THE k⁻⁸ TAIL OF THE MOMENTUM DISTRIBUTION OF THE ELECTRON GAS

Conventions and result

Lecturer: Take N↑ spin-up and N↓ spin-down electrons in a periodic box of volume V, with a uniform neutralising background. Let n_σ = N_σ/V. I use Hartree atomic units, so lengths are in bohr radii a₀ and the pair repulsion is 1/r at short range. Its Fourier components are v(q) = 4π/q² for q ≠ 0. The occupation n_σ(k) lies between 0 and 1 and sums over k to N_σ. The claim for the ground state is

  n↑(k) → 16π² n↑ n↓ g↑↓(0)/k⁸ as k → ∞.

Student: What is g↑↓(0)?

Lecturer: The density of opposite-spin pairs at one point is n↑ n↓ g↑↓(0), so g↑↓(0) = 1 for uncorrelated electrons. We let k → ∞ at fixed N and V, then let the box grow at fixed density.

Label electrons so that 1 to N↑ have spin up and the rest spin down. Ψ is normalised to 1 and antisymmetric within each group. For an up electron 1 and a down electron j, write Ψⱼ for Ψ at r₁ = rⱼ, and X for the positions of all electrons except electron 1. The pair density is N↑N↓ times the integral of |Ψ|² over the other N − 2 positions. Integrating it over the contact point gives V n↑ n↓ g↑↓(0), hence

  ∫dX |Ψⱼ|² = g↑↓(0)/V. (A)

First derivation: the cusp in real space

Lecturer: Let r = |r₁ − rⱼ|. The relative motion of two electrons has kinetic operator −∇². Near r = 0 the Schrödinger equation must not leave a 1/r term. Try Ψ ≈ Ψⱼ(1 + cr). Since ∇²r = 2/r, the 1/r terms are (1 − 2c)Ψⱼ/r, so c = 1/2.

Student: You dropped a term linear in the vector r₁ − rⱼ.

Lecturer: It is smooth, and smooth terms give no power-law tail. The leading non-smooth term is (r/2)Ψⱼ. For its transform, damp r with exp(−ηr):

  ∫d³r r exp(−ηr) exp(−ik·r) = 8π(3η² − k²)/(η² + k²)³ → −8π/k⁴ as η → 0.

The damping changes r by smoother terms, whose contribution vanishes with η. Each down electron therefore leaves its own cusp in the dependence on r₁:

  ∫d³r₁ exp(−ik·r₁) Ψ → −(4π/k⁴) Σⱼ exp(−ik·rⱼ) Ψⱼ, with j over down electrons.

The occupation is the squared transform,

  n↑(k) = (N↑/V) ∫dX |∫d³r₁ exp(−ik·r₁) Ψ|².

Student: Squaring a sum gives cross terms. You can't just throw them away.

Lecturer: A cross term carries exp[−ik·(rⱼ − rₗ)] with j ≠ l. It multiplies an integrable function of the positions, so its integral tends to zero by the Riemann–Lebesgue lemma. The N↓ diagonal terms have no phase. With (A),

  n↑(k) → (N↑/V)(16π²/k⁸) N↓ g↑↓(0)/V = 16π² n↑ n↓ g↑↓(0)/k⁸.

Two curves approach the same k⁻⁸ tail, one from below and the other from above. They are the squared transforms of two trial functions, (1 + 3r/2) exp(−r) and (1 + 3r/2 + r²) exp(−r), each divided by 16π²/k⁸; they illustrate the cusp and are not wave functions of the gas. Both equal 1 at contact and have the slope 1/2 there, which fixes the tail, while the way each curve approaches it depends on the rest of the function.

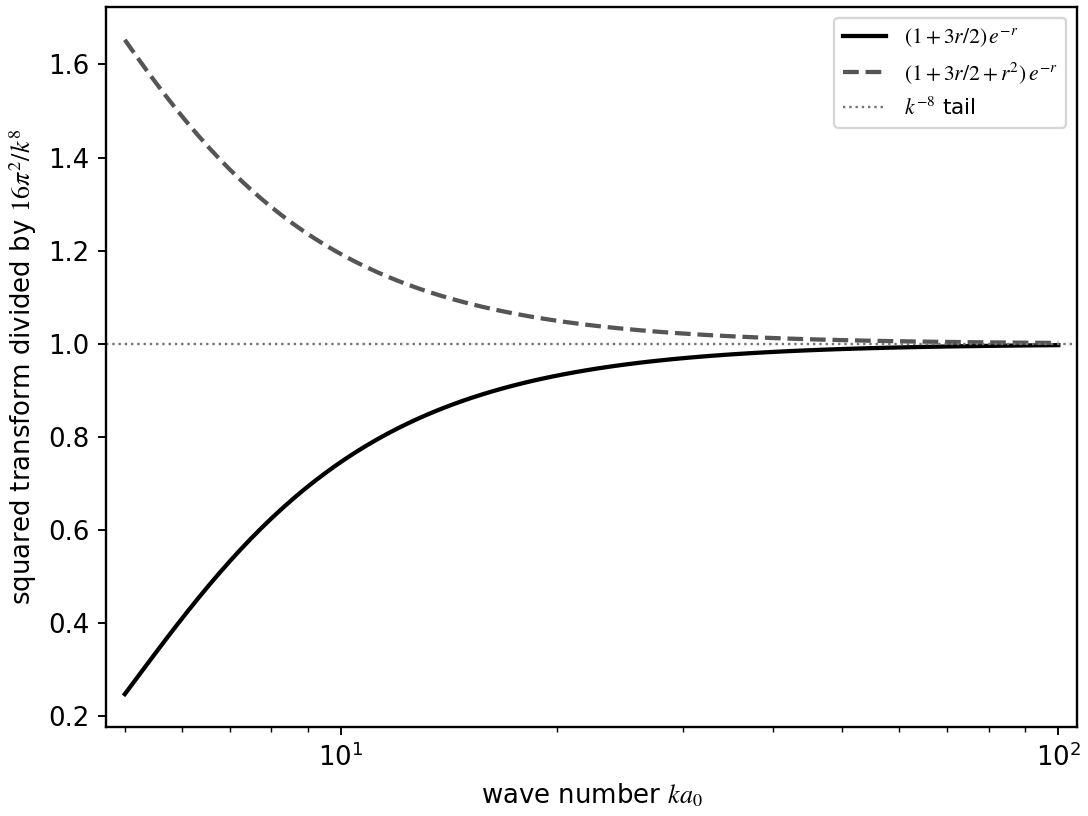

Student: And the other up electrons? They repel electron 1 too.

Lecturer: Antisymmetry makes Ψ vanish at their contact. The first non-smooth term is then r times a component of r₁ − rⱼ. The extra component acts as a k-derivative on k⁻⁴, which gives k⁻⁵. Its square is of order k⁻¹⁰.

Second derivation: the Schrödinger equation in momentum space

Student: I'd like a route with no cusp in it.

Lecturer: Then expand Ψ in plane waves with amplitudes A(k₁, …, k_N), where Σ|A|² = 1. The Schrödinger equation reads

  (Σᵢ kᵢ²/2 − E) A = −(1/V) Σ_{i<j} Σ_{q≠0} v(q) A(…, kᵢ − q, …, kⱼ + q, …).

Set k₁ = k, very large. I assume that the leading weight has one partner j carrying the recoil, kⱼ = Q − k, while Q and the other momenta stay bounded. The kinetic energy of the pair is k²/2 + |Q − k|²/2, which approaches k². I also assume that E, the other kinetic energies and the interactions among the remaining pairs contribute terms small compared with k²A.

What feeds this amplitude is the pair (1, j) arriving from low momenta p and Q − p. The transfer is then close to k in magnitude, so v ≈ 4π/k², and

  k² A(k, …, Q − k, …) ≈ −(4π/(V k²)) B, with B = Σ_p A(p, …, Q − p, …).

Thus A ≈ −4πB/(V k⁴).

Student: Your sum runs over all p. For p near k, v is not 4π/k².

Lecturer: Use the answer to check that region. There A is of order k⁻⁴/V, the kernel is of order k⁻², and the number of momenta is of order Vk³. The kernel's singularity at p = k is integrable in three dimensions. The region adds a term of order k⁻³ to a leading term of order k⁻², so it drops out as k → ∞.

Student: Fine, but B is not g↑↓(0).

Lecturer: Its square sum is. Putting r₁ = rⱼ = r in the plane-wave expansion leaves the factor (1/V) Σ_Q B exp(iQ·r) for this pair. Parseval's theorem, applied to r and to the other positions, gives

  ∫dX |Ψⱼ|² = (1/V) Σ|B|².

Comparison with (A) gives Σ|B|² = g↑↓(0), where the sum runs over Q and the other momenta.

Different partners j occupy different regions of momentum space, so their weights add:

  n↑(k) = N↑ Σ|A|² → N↑ N↓ (16π²/(V² k⁸)) g↑↓(0) = 16π² n↑ n↓ g↑↓(0)/k⁸.

For a same-spin partner, A changes sign under p ↔ Q − p. The terms of B cancel in pairs, and the leading amplitude vanishes.

The paramagnetic form

Student: I have also seen 8/(9π²) in front. Is that the sum over both spins?

Lecturer: No, it is still the occupation per spin. The factor comes from writing the spin densities in terms of k_F and using the spin-averaged pair function. With n↑ = n↓ = n/2, the spin average is g(0) = [g↑↑(0) + g↑↓(0)]/2 = g↑↓(0)/2, since g↑↑(0) = 0. Define r_s by (4π/3)(r_s a₀)³ n = 1, and α = (4/(9π))^(1/3). Then k_F = (3π²n)^(1/3) = 1/(α r_s a₀), and each spin density is k_F³/(6π²). With a₀ restored,

  n(k) → 16π² [k_F³/(6π²)]² · 2g(0)/(a₀² k⁸)
     = (8/(9π²)) (α r_s)² g(0) (k_F/k)⁸.

Student: Put numbers in, say for a metal line on a chip.

Lecturer: Treat the conduction electrons of a model line as a uniform paramagnetic gas with the free-electron mass. Assume a density of 8 × 10²² cm⁻³ and a contact value g↑↓(0) = 0.2, so g(0) = 0.100. Then r_s = 2.72 and k_F = 13.3 nm⁻¹. At k = 5 k_F the leading term is n(k) = 4.63 × 10⁻⁸ per spin state. That number belongs to the model, because both inputs are assumed.

What each route assumes

Student: Isn't the second route just the first one Fourier transformed?

Lecturer: They describe the same state, but the factor 4π/k⁴ has a different source in each. In the first it is the cusp slope 1/2 times the transform of r. In the second it is the interaction 4π/k² divided by the pair energy k².

Both routes assume:
– a normalised, non-relativistic ground state with Coulomb repulsion between electrons and a uniform background;
– a finite g↑↓(0), taken as an input;
– k → ∞ at fixed N and V, with a coefficient that survives the growth of the box at fixed density.

The first route assumes in addition:
– that the non-smooth behaviour of Ψ in r₁ comes from pair contacts, with the leading form (r/2)Ψⱼ;
– that contacts of three or more electrons do not change the k⁻⁸ term;
– that the large-k limit may be taken inside the integral over X.

The second route assumes in addition:
– that one partner carries the recoil in the leading weight;
– that the terms set aside next to k²A stay small compared with it;
– that the sum defining B converges and that its large-k replacement holds after squaring and summing.

Student: So if I doubt the cusp expansion, I can start from the second route's assumptions instead.

Lecturer: Yes. Under either set of premises the coefficient is 16π² n↑ n↓ g↑↓(0)/a₀², and the paramagnetic form follows from it by substitution.